# The optimum noise measure as an eigenvalue

A noisy linear device can be made into many different amplifiers by surrounding it with lossless matching, feedback and coupling networks. These amplifiers differ in gain and in noise figure. We prove that one combination of the two, the noise measure, has a least positive value that is fixed by the device. This value is an eigenvalue of a matrix built from the impedance matrix of the device and the correlation matrix of its noise sources. The result is the Haus–Adler theorem.

The proof has four steps. The noise measure of a two-port is written as a ratio of two Hermitian forms. A lossless embedding is shown to transform both forms in the same way. The ratio is then bounded by an eigenvalue, and finally a circuit is constructed that reaches the bound.

## 1. Premises and conventions

Signals and noise are described by rms phasors with time dependence $e^{j\omega t}$, in a band $\Delta f$ across which all impedances and spectral densities are taken as constant. Port currents flow into the network, so a port absorbs the power $\mathrm{Re}(I^*V)$. A dagger denotes the conjugate transpose, angle brackets an ensemble average, and $k$ Boltzmann's constant.

**P1. Device.** The device is a linear $n$-port with an impedance matrix $\mathbf Z$ and a column $\mathbf E$ of open-circuit noise voltages:

$$\mathbf V=\mathbf Z\mathbf I+\mathbf E. \tag{1}$$

We define the two Hermitian matrices

$$\mathbf H=\mathbf Z+\mathbf Z^\dagger,\qquad \mathbf C=\langle\mathbf E\mathbf E^\dagger\rangle. \tag{2}$$

With its noise sources set to zero the device absorbs the power $\tfrac12\mathbf I^\dagger\mathbf H\mathbf I$.

**P2. Activity and noise.** The matrix $\mathbf H$ is nonsingular and has at least one negative eigenvalue, so that some pattern of currents draws power from the device. The matrix $\mathbf C$ is positive definite: no nonzero linear combination of the open-circuit voltages is free of noise.

**P3. Embedding.** An embedding network is linear, noiseless and lossless, and it may be nonreciprocal. It has $n$ ports joined to the device and $m$ external ports. The connection is well posed, meaning that arbitrary external currents and an arbitrary $\mathbf E$ determine all port voltages and the device currents uniquely. An amplifier is an embedding with $m=2$, with port 1 as input and port 2 as output.

**P4. Source.** The source has an impedance $Z_S$ with $R_S=\mathrm{Re}\,Z_S>0$. Its noise voltage $E_S$ is uncorrelated with $\mathbf E$ and obeys Nyquist's formula at the reference temperature $T_0$, which is 290 K:

$$\langle|E_S|^2\rangle=4R_SP_0,\qquad P_0=kT_0\Delta f. \tag{3}$$

**P5. Steady state.** Each circuit considered is taken to be stable, so that a stationary state exists in the band.

## 2. Exchangeable power and noise measure

Consider a one-port with $V=ZI+E$ and $R=\mathrm{Re}\,Z\neq0$. Completing the square in the power that it delivers gives

$$-\mathrm{Re}(I^*V)=-R|I|^2-\mathrm{Re}(I^*E)=\frac{|E|^2}{4R}-R\left|I+\frac{E}{2R}\right|^2 .$$

This power is stationary at $I=-E/2R$. The average of the stationary value is called the *exchangeable power*:

$$P_e=\frac{\langle|E|^2\rangle}{4R}. \tag{4}$$

For $R>0$ the stationary point is a maximum, and $P_e$ is the available power. For $R<0$ it is a minimum, and $P_e$ is negative. By (3), the exchangeable noise power of the source is $P_0$.

A two-port driven by the source presents a one-port at its output. The *exchangeable gain* $G$ is the exchangeable signal power of that one-port divided by the exchangeable signal power of the source. The *noise figure* $F$ is the total exchangeable noise power at the output divided by the part that comes from the source. Neither definition involves a load. The *noise measure* is

$$M=\frac{F-1}{1-1/G}. \tag{5}$$

We say that the two-port amplifies when $1/G<1$. This covers $G>1$, and it also covers $G<0$. In the second case the output resistance is negative, and the power delivered to a passive load grows without bound as the load impedance approaches the negative of the output impedance. The remaining range, $0<G\le1$, gives no power gain.

The reason for the denominator in (5) appears in a cascade. Take two stages with positive output resistances, and let $G_i$ and $F_i$ refer to the source impedance that stage $i$ sees. Stage $i$ adds the exchangeable noise power $G_i(F_i-1)P_0$ at its own output. The total at the final output is therefore $G_1G_2F_1P_0+G_2(F_2-1)P_0$. Division by $G_1G_2P_0$ gives Friis's formula,

$$F_{12}-1=(F_1-1)+\frac{F_2-1}{G_1}.$$

If both stages have the noise measure $M$, then

$$F_{12}-1=M\left(1-\frac1{G_1}\right)+\frac{M}{G_1}\left(1-\frac1{G_2}\right)=M\left(1-\frac1{G_1G_2}\right),$$

so the cascade has the noise measure $M$ as well. By induction, a chain of such stages has a noise figure that tends to $1+M$ as its total gain tends to infinity. The noise figure by itself can be brought to $F=1$ by connecting the source straight to the output, at the price of $G=1$. The noise measure gives the excess noise figure that remains when high gain is required.

## 3. The noise measure as a ratio of Hermitian forms

Primes mark quantities at the external ports of the amplifier, with $\mathbf H'$ and $\mathbf C'$ defined as in (2). The two-port and its source obey

$$V_1'=Z_{11}'I_1'+Z_{12}'I_2'+E_1'=E_S-Z_SI_1',$$

$$V_2'=Z_{21}'I_1'+Z_{22}'I_2'+E_2'.$$

We take $Z_{11}'+Z_S\neq0$ and $Z_{21}'\neq0$, so that the input current is determined and the signal reaches the output. The first equation gives $I_1'=(E_S-E_1'-Z_{12}'I_2')/(Z_{11}'+Z_S)$. Inserting this in the second gives

$$V_2'=Z_{\rm out}I_2'+\kappa E_S+(E_2'-\kappa E_1'), \tag{6}$$

where

$$\kappa=\frac{Z_{21}'}{Z_{11}'+Z_S},\qquad Z_{\rm out}=Z_{22}'-\kappa Z_{12}'.$$

Introduce the row vector $\mathbf x^\dagger=(-\kappa,\;1)$. The amplifier's contribution to the open-circuit output voltage in (6) is $\mathbf x^\dagger\mathbf E'$, and its mean square is $\mathbf x^\dagger\mathbf C'\mathbf x$. The source contributes $4|\kappa|^2R_SP_0$. The two mean squares add because the voltages are uncorrelated. With $R_{\rm out}=\mathrm{Re}\,Z_{\rm out}\neq0$, the definitions of Section 2 give

$$G=\frac{|\kappa|^2R_S}{R_{\rm out}},\qquad F-1=\frac{\mathbf x^\dagger\mathbf C'\mathbf x}{4|\kappa|^2R_SP_0}. \tag{7}$$

The gain can be expressed through the same vector. The definition of $\kappa$ implies $Z_{21}'-\kappa Z_{11}'=\kappa Z_S$, so

$$\mathbf x^\dagger\mathbf Z'=(\kappa Z_S,\;Z_{\rm out}),\qquad \mathbf x^\dagger\mathbf Z'\mathbf x=Z_{\rm out}-|\kappa|^2Z_S .$$

Adding the complex conjugate of the last equation gives $\mathbf x^\dagger\mathbf H'\mathbf x=2(R_{\rm out}-|\kappa|^2R_S)$. Hence

$$1-\frac1G=\frac{|\kappa|^2R_S-R_{\rm out}}{|\kappa|^2R_S}=-\frac{\mathbf x^\dagger\mathbf H'\mathbf x}{2|\kappa|^2R_S}. \tag{8}$$

The factor $|\kappa|^2R_S$ cancels when $F-1$ is divided by (8), and we obtain

$$M=-\frac{1}{2P_0}\,\frac{\mathbf x^\dagger\mathbf C'\mathbf x}{\mathbf x^\dagger\mathbf H'\mathbf x}. \tag{9}$$

The whole dependence on the source impedance is now contained in $\mathbf x$.

## 4. Lossless embedding

### The transformation law

By P3, the device currents and the external voltages are linear functions of $\mathbf I'$ and $\mathbf E$:

$$\mathbf I=\mathbf A\mathbf I'+\mathbf B\mathbf E,\qquad \mathbf V'=\mathbf Z'\mathbf I'+\mathbf T^\dagger\mathbf E. \tag{10}$$

These relations define $\mathbf A$, $\mathbf B$, $\mathbf Z'$ and the $n\times m$ matrix $\mathbf T$. The embedding network adds no noise, so the external open-circuit noise voltages are $\mathbf E'=\mathbf T^\dagger\mathbf E$. Their correlation matrix is $\mathbf C'=\mathbf T^\dagger\mathbf C\mathbf T$.

To find $\mathbf H'$ we use the absence of loss. For every $\mathbf I'$ and $\mathbf E$, the power entering the external ports equals the power entering the device:

$$\mathbf I'^\dagger\mathbf V'+\mathbf V'^\dagger\mathbf I'=\mathbf I^\dagger\mathbf V+\mathbf V^\dagger\mathbf I .$$

By (10) the left side is $\mathbf I'^\dagger\mathbf H'\mathbf I'+\mathbf I'^\dagger\mathbf T^\dagger\mathbf E+\mathbf E^\dagger\mathbf T\mathbf I'$. By (1) the right side is $\mathbf I^\dagger\mathbf H\mathbf I+\mathbf I^\dagger\mathbf E+\mathbf E^\dagger\mathbf I$. Since $\mathbf H$ is invertible, we can complete the square and write the right side as

$$(\mathbf I+\mathbf H^{-1}\mathbf E)^\dagger\,\mathbf H\,(\mathbf I+\mathbf H^{-1}\mathbf E)-\mathbf E^\dagger\mathbf H^{-1}\mathbf E .$$

Move the last term to the left. Both sides are then Hermitian forms in the column made of $\mathbf I'$ and $\mathbf E$. Two Hermitian forms that agree for all complex vectors have the same matrix, so

$$\begin{pmatrix}\mathbf H'&\mathbf T^\dagger\\ \mathbf T&\mathbf H^{-1}\end{pmatrix}=\mathbf W^\dagger\mathbf H\mathbf W,\qquad \mathbf W=\begin{pmatrix}\mathbf A&\;\mathbf B+\mathbf H^{-1}\end{pmatrix}. \tag{11}$$

The matrix $\mathbf W$ has $n$ rows, so the right side has rank at most $n$. On the left, subtract $\mathbf T^\dagger\mathbf H$ times the second block row from the first. This leaves the rank unchanged and produces

$$\begin{pmatrix}\mathbf H'-\mathbf T^\dagger\mathbf H\mathbf T&\mathbf 0\\ \mathbf T&\mathbf H^{-1}\end{pmatrix}.$$

The invertible block $\mathbf H^{-1}$ already has rank $n$, so the rank of the whole is $n$ plus the rank of the upper left block. That block must therefore vanish. We have proved the transformation law

$$\mathbf H'=\mathbf T^\dagger\mathbf H\mathbf T,\qquad \mathbf C'=\mathbf T^\dagger\mathbf C\mathbf T. \tag{12}$$

The same matrix $\mathbf T$ transforms the form that describes power and the form that describes noise.

### Every matrix T can be produced

Let any $n\times m$ matrix $\mathbf T$ be given. Consider the network whose inner ports, with voltages $\mathbf V_a$ and currents $\mathbf I_a$, and whose external ports obey

$$\begin{pmatrix}\mathbf V_a\\ \mathbf V'\end{pmatrix}=\frac12\begin{pmatrix}\mathbf Z^\dagger-\mathbf Z&-\mathbf H\mathbf T\\ \mathbf T^\dagger\mathbf H&\mathbf 0\end{pmatrix}\begin{pmatrix}\mathbf I_a\\ \mathbf I'\end{pmatrix}. \tag{13}$$

Its impedance matrix is anti-Hermitian, so it absorbs no power for any currents and is lossless. Joining it to the device sets $\mathbf V_a=\mathbf V$ and $\mathbf I_a=-\mathbf I$. The first row of (13), combined with (1), becomes $\tfrac12\mathbf H\mathbf I=-\tfrac12\mathbf H\mathbf T\mathbf I'-\mathbf E$. This has the unique solution $\mathbf I=-\mathbf T\mathbf I'-2\mathbf H^{-1}\mathbf E$, so the connection is well posed. The second row then gives

$$\mathbf V'=\tfrac12\mathbf T^\dagger\mathbf H\mathbf T\,\mathbf I'+\mathbf T^\dagger\mathbf E. \tag{14}$$

This is an embedding with the prescribed $\mathbf T$.

## 5. The eigenvalue bound

For an amplifier $\mathbf T$ has two columns. Put $\mathbf y=\mathbf T\mathbf x$, a vector with $n$ components. Equations (9) and (12) give

$$M=-\frac{1}{2P_0}\,\frac{\mathbf y^\dagger\mathbf C\mathbf y}{\mathbf y^\dagger\mathbf H\mathbf y}. \tag{15}$$

The matrices here belong to the bare device. The embedding and the source together select the vector $\mathbf y$.

If $\mathbf y=\mathbf 0$, equations (7) and (8) give $F=G=1$; the circuit does not amplify and $M$ is undefined. If $\mathbf y\neq\mathbf 0$, the form $\mathbf y^\dagger\mathbf C\mathbf y$ is positive by P2. By (8), amplification is equivalent to $\mathbf y^\dagger\mathbf H\mathbf y<0$. The amplifying circuits are thus the circuits with a finite positive noise measure, and it is among these that we seek the minimum.

Define the *characteristic noise matrix*

$$\mathbf N=-\tfrac12\mathbf H^{-1}\mathbf C=-\tfrac12(\mathbf Z+\mathbf Z^\dagger)^{-1}\langle\mathbf E\mathbf E^\dagger\rangle. \tag{16}$$

Its elements have the dimension of power. The eigenvalue equation $\mathbf N\mathbf w=\lambda\mathbf w$ is equivalent to

$$\mathbf C\mathbf w=-2\lambda\mathbf H\mathbf w. \tag{17}$$

Although $\mathbf N$ need not be Hermitian, this problem can be made so. The positive definite matrix $\mathbf C$ has a positive definite Hermitian square root. Substituting $\mathbf w=\mathbf C^{-1/2}\mathbf u$ in (17) gives

$$\mathbf K\mathbf u=\frac1\lambda\,\mathbf u,\qquad \mathbf K=-2\,\mathbf C^{-1/2}\mathbf H\,\mathbf C^{-1/2}.$$

The matrix $\mathbf K$ is Hermitian and nonsingular. By the spectral theorem it has $n$ real nonzero eigenvalues $1/\lambda_i$ and an orthonormal basis of eigenvectors $\mathbf u_i$. The eigenvalues $\lambda_i$ of $\mathbf N$ are therefore real and nonzero. Because $\mathbf K$ is congruent to $-\mathbf H$, Sylvester's law of inertia shows that the number of positive $\lambda_i$ equals the number of negative eigenvalues of $\mathbf H$. By P2 there is at least one. We call the smallest positive eigenvalue $\lambda_1$.

The vectors $\mathbf w_i=\mathbf C^{-1/2}\mathbf u_i$ form a basis in which both forms are diagonal:

$$\mathbf w_i^\dagger\mathbf C\mathbf w_l=\delta_{il},\qquad -2\,\mathbf w_i^\dagger\mathbf H\mathbf w_l=\frac{\delta_{il}}{\lambda_i}. \tag{18}$$

Expand $\mathbf y=\sum_ic_i\mathbf w_i$ and insert the expansion in the reciprocal of (15). The cross terms vanish by (18), leaving

$$\frac1M=\sum_ip_i\,\frac{P_0}{\lambda_i},\qquad p_i=\frac{|c_i|^2}{\sum_l|c_l|^2}. \tag{19}$$

The weights $p_i$ are nonnegative and add to one. Thus $1/M$ is a weighted mean of the numbers $P_0/\lambda_i$ and cannot exceed the largest of them. Negative eigenvalues give negative numbers, and among the positive eigenvalues the smallest has the largest reciprocal. It follows that $1/M\le P_0/\lambda_1$. For positive $M$ this reads

$$M\ge\frac{\lambda_1}{P_0}. \tag{20}$$

Equality holds when all the weight lies on $\lambda_1$, that is, when $\mathbf y$ is an eigenvector of $\mathbf N$ belonging to $\lambda_1$.

## 6. An amplifier that reaches the bound

It remains to show that equality can be obtained with a source of positive resistance. We first reduce the device to a one-port and then operate that one-port as a reflection amplifier.

Use the network (13) with $m=1$ and $\mathbf T=v_0\mathbf w_1$, where the real constant $v_0$ is a voltage that makes $\mathbf T$ dimensionless. By (14) and (18), the resulting one-port has the impedance $Z_d$ and noise voltage $E_d$ given by

$$Z_d=-\frac{v_0^2}{4\lambda_1},\qquad \langle|E_d|^2\rangle=v_0^2. \tag{21}$$

It is a negative resistance whose exchangeable noise power, by (4), is $-\lambda_1$.

Now take any one-port with $Z_d=R_d+jX_d$ and $R_d<0$, and connect it to an ideal circulator of real reference resistance $R_0>0$, with $Z_d+R_0\neq0$. At each port define the incident and outgoing waves

$$a=\frac{V+R_0I}{2\sqrt{R_0}},\qquad b=\frac{V-R_0I}{2\sqrt{R_0}},$$

so that the absorbed power is $|a|^2-|b|^2$. In these variables the relation $V=Z_dI+E_d$ becomes

$$b_d=\Gamma a_d+\frac{\sqrt{R_0}\,E_d}{Z_d+R_0},\qquad \Gamma=\frac{Z_d-R_0}{Z_d+R_0}.$$

The circulator passes the wave entering port 1 to the one-port, the wave leaving the one-port to port 2, and the wave entering port 2 to port 1. Thus $a_d=a_1$, $b_2=b_d$ and $b_1=a_2$. Since it permutes the waves, it conserves power. In terms of voltages and currents the relations for $b_1$ and $b_2$ are

$$V_1'-R_0I_1'=V_2'+R_0I_2',$$

$$(Z_d+R_0)(V_2'-R_0I_2')=(Z_d-R_0)(V_1'+R_0I_1')+2R_0E_d .$$

Solving for the two voltages gives

$$\mathbf Z'=\begin{pmatrix}Z_d&Z_d+R_0\\ Z_d-R_0&Z_d\end{pmatrix},\qquad \mathbf E'=\begin{pmatrix}E_d\\ E_d\end{pmatrix}. \tag{22}$$

Choose the source $Z_S=R_0$. Then (6) gives $\kappa=\Gamma$ and $Z_{\rm out}=R_0$, and the amplifier's noise voltage at the output is $(1-\Gamma)E_d=2R_0E_d/(Z_d+R_0)$. From (7),

$$G=|\Gamma|^2,\qquad F-1=\frac{R_0\langle|E_d|^2\rangle}{P_0\,|Z_d-R_0|^2}. \tag{23}$$

The identity $|Z_d-R_0|^2-|Z_d+R_0|^2=-4R_0R_d$ gives $1-1/G=-4R_0R_d/|Z_d-R_0|^2$, which is positive. Therefore

$$M=\frac{\langle|E_d|^2\rangle}{-4R_dP_0}, \tag{24}$$

whatever the values of $R_0$ and $X_d$. For the one-port (21) this is $\lambda_1/P_0$. The reducing network and the circulator together form a lossless embedding of the original device, so the bound (20) is reached. With $X_d=0$ the gain is $(R_0+|R_d|)^2/(R_0-|R_d|)^2$, which takes every value greater than 1 as $R_0$ ranges over the values above $|R_d|$.

**Theorem (Haus–Adler).** Under P1 to P5, the smallest positive noise measure of an amplifier obtained from the device by lossless embedding is

$$\boxed{M_{\rm opt}=\frac{\lambda_1}{kT_0\Delta f}} \tag{25}$$

where $\lambda_1$ is the smallest positive eigenvalue of $\mathbf N=-\tfrac12(\mathbf Z+\mathbf Z^\dagger)^{-1}\langle\mathbf E\mathbf E^\dagger\rangle$. This value can be reached at any prescribed gain $G>1$.

Since $\mathbf C$ is proportional to $\Delta f$, the optimum does not depend on the bandwidth.

## 7. Consequences

**Noise figure at a given gain.** Combining (5) and (25), every amplifier made from the device with gain $G>1$ satisfies

$$F\ge1+M_{\rm opt}\left(1-\frac1G\right). \tag{26}$$

The least noise figure tends to $1+M_{\rm opt}$ at high gain.

**Invariance.** If an embedding has $m=n$ and a nonsingular $\mathbf T$, then (12) gives $\mathbf N'=\mathbf T^{-1}\mathbf N\mathbf T$. Similar matrices have the same eigenvalues. Lossless feedback or matching of this kind therefore leaves $M_{\rm opt}$ unchanged.

**Several devices.** Separate devices with mutually uncorrelated noise can be regarded as one device with block-diagonal $\mathbf H$ and $\mathbf C$. The eigenvalues of its $\mathbf N$ are those of the separate devices taken together. No lossless interconnection of them has a positive noise measure below the optimum of the best one.

**Dissipative elements.** Consider a passive network with positive definite $\mathbf H$, in thermal equilibrium at a temperature $T_p>0$. In the classical regime the multiport form of Nyquist's theorem gives $\mathbf C=2kT_p\Delta f\,\mathbf H$, so all eigenvalues of its $\mathbf N$ equal $-kT_p\Delta f$. Including such a network with the device adds no positive eigenvalue and cannot lower $M_{\rm opt}$. By (19), any weight placed on the added eigenvalues puts a positive $M$ strictly above the optimum.

## 8. Illustration: a GaAs tunnel-diode reflection amplifier at 10 GHz

We model a tunnel diode, biased in its region of negative slope, as a junction in series with a resistance $r_s$. The junction consists of a differential conductance $-g$, with $g>0$, in parallel with a capacitance $C_J$. It is assumed to carry full shot noise, with mean-square current $2qI_0\Delta f$, where $q$ is the elementary charge and $I_0$ the bias current. The resistance produces independent thermal noise at the diode temperature $T_d$.

The assumed parameters are a conductance $g$ of 15 mS, a bias current of 1.5 mA, a series resistance of 5 Ω, a junction area $S$ of 20 μm² and a depletion width $d$ of 10 nm. We take $T_d$ as 300 K and $\Delta f$ as 1 MHz. The capacitance is modelled as $C_J=\varepsilon_r\varepsilon_0S/d$ with the static dielectric constant of GaAs, 12.87 (compiled value, Rakita 2019), which gives 0.228 pF. The results below are those of this model.

### The diode as a one-port

The junction impedance is $Z_J=1/(-g+j\omega C_J)$. With the abbreviation $D=g^2+\omega^2C_J^2$, the resistance, reactance and noise at the diode terminals are

$$R_d=r_s-\frac gD,\qquad X_d=-\frac{\omega C_J}{D},\qquad \langle|E_d|^2\rangle=\frac{2qI_0\Delta f}{D}+4kT_dr_s\Delta f. \tag{27}$$

At 10 GHz the resistance is −29.9 Ω, the reactance is −33.3 Ω, and the rms noise voltage is 1.10 μV. The resistance is negative, so P2 holds. For $n=1$ the matrix (16) is the single number $\lambda_1=\langle|E_d|^2\rangle/(-4R_d)$, here 1.00 × 10⁻¹⁴ W, while $P_0$ is 4.00 × 10⁻¹⁵ W.

Multiplying the numerator and denominator of $\lambda_1/P_0$ by $D/g$ gives

$$M_{\rm opt}=\frac{M_J+\rho\,T_d/T_0}{1-\rho},\qquad M_J=\frac{qI_0}{2gkT_0},\qquad \rho=\frac{r_sD}{g}. \tag{28}$$

Here $M_J$ is 2.00 and $\rho$ is 0.143, so the optimum noise measure is **2.51**. The corresponding noise figure at high gain, $1+M_{\rm opt}$, is 3.51, or 5.45 dB.

The denominator of (28) vanishes at the frequency

$$f_r=\frac{g}{2\pi C_J}\sqrt{\frac1{r_sg}-1},$$

which is 36.8 GHz. The optimum noise measure diverges as $f_r$ is approached from below. Above $f_r$ the resistance $R_d$ is positive, and by (8) and (12) no lossless embedding of the diode amplifies.

### The amplifier

A series inductance $L=C_J/D$, here 0.530 nH, cancels $X_d$ and leaves $R_d$ and $E_d$ unchanged. We connect the tuned diode to an ideal circulator with matched source and load. For two assumed values of $R_0$, equation (23) gives the gain and noise figure, and (5) then gives the noise measure.

| $R_0$ (Ω) | $G$ | $G$ (dB) | $F$ | $F$ (dB) | $M$ |
|---|---|---|---|---|---|
| 50 | 15.8 | 12.0 | 3.35 | 5.25 | 2.51 |
| 35 | 161 | 22.1 | 3.49 | 5.43 | 2.51 |

The first circuit has the lower noise figure and also the lower gain. Both have the noise measure (28).

To verify P5, take the circulator and its terminations as ideal at all frequencies, so that the tuned diode sees the resistance $R_0$. The natural frequencies $s$ of the loop satisfy $R_0+r_s+sL+1/(sC_J-g)=0$, or

$$LC_Js^2+\left[(R_0+r_s)C_J-gL\right]s+1-g(R_0+r_s)=0 .$$

Both roots lie in the left half-plane when all three coefficients are positive. With $L=C_J/D$ this requires $|R_d|<R_0<1/g-r_s$, so $R_0$ must lie between 29.9 Ω and 61.7 Ω. Both circuits meet this condition.

### The two eigenvalues behind the result

Finally, regard the junction and the series resistance as the two separate ports of one device. Then $\mathbf Z$ and $\mathbf C$ are diagonal, and (16) gives

$$\mathbf N=\begin{pmatrix}qI_0\Delta f/2g&0\\ 0&-kT_d\Delta f\end{pmatrix}.$$

In units of $P_0$ the eigenvalues are $M_J$ and $-T_d/T_0$, that is, 2.00 and −1.03. The series connection inside the diode is a lossless embedding with $\mathbf T^\dagger=(1,\;1)$, and it fixes the direction of $\mathbf y$ for every circuit attached to the diode terminals. The weights in (19) are then the shares of the two sources in $\langle|E_d|^2\rangle$. The junction has the share

$$p_1=\frac{M_J}{M_J+\rho\,T_d/T_0},$$

which is 0.931, and (19) becomes

$$\frac1M=\frac{p_1}{M_J}-(1-p_1)\frac{T_0}{T_d}.$$

This gives a noise measure of 2.51, in agreement with (28). An embedding with separate access to the junction could reach $M_J$. At the diode terminals the weight of 0.0690 on the negative eigenvalue raises the optimum from 2.00 to 2.51, an increase of 25 percent.

The weighted mean $1/M$ falls through zero at $f_r$, 36.8 GHz, where amplification ends. The figure shows it against frequency, with $g$, $I_0$, $r_s$, $C_J$ and $T_d$ held at the values above, between the junction's value $1/M_J$ of 0.500 and the resistance's value $-T_0/T_d$ of −0.967. At low frequency it lies a little below $1/M_J$, and as the frequency rises the weight passes to the negative eigenvalue and the curve approaches $-T_0/T_d$.

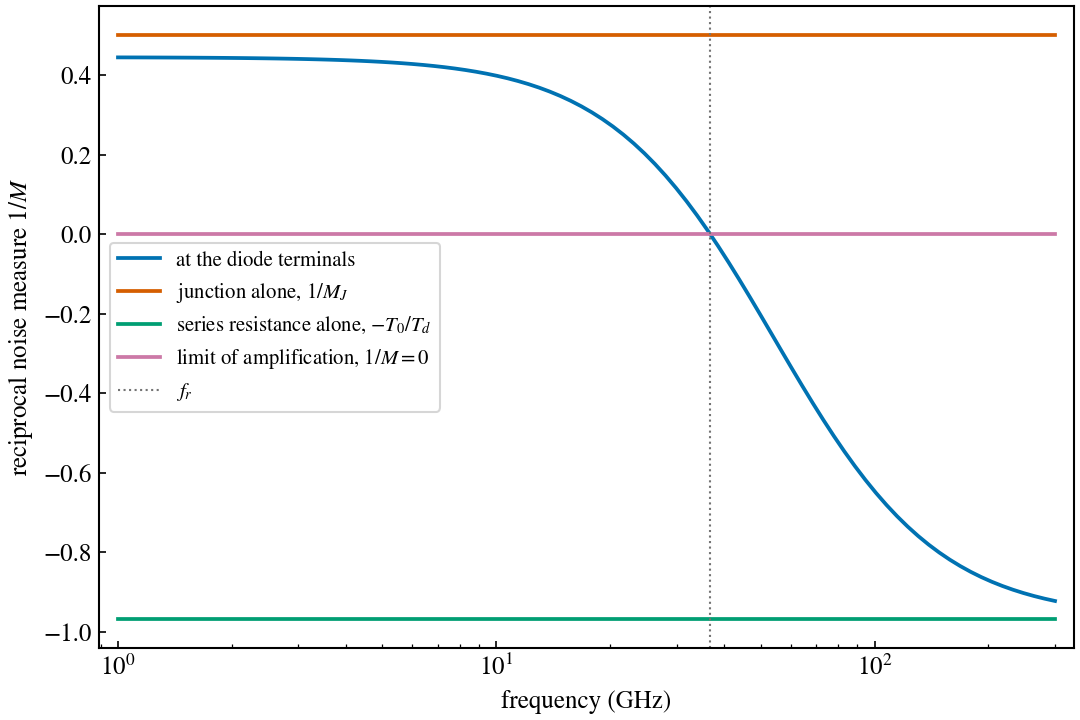

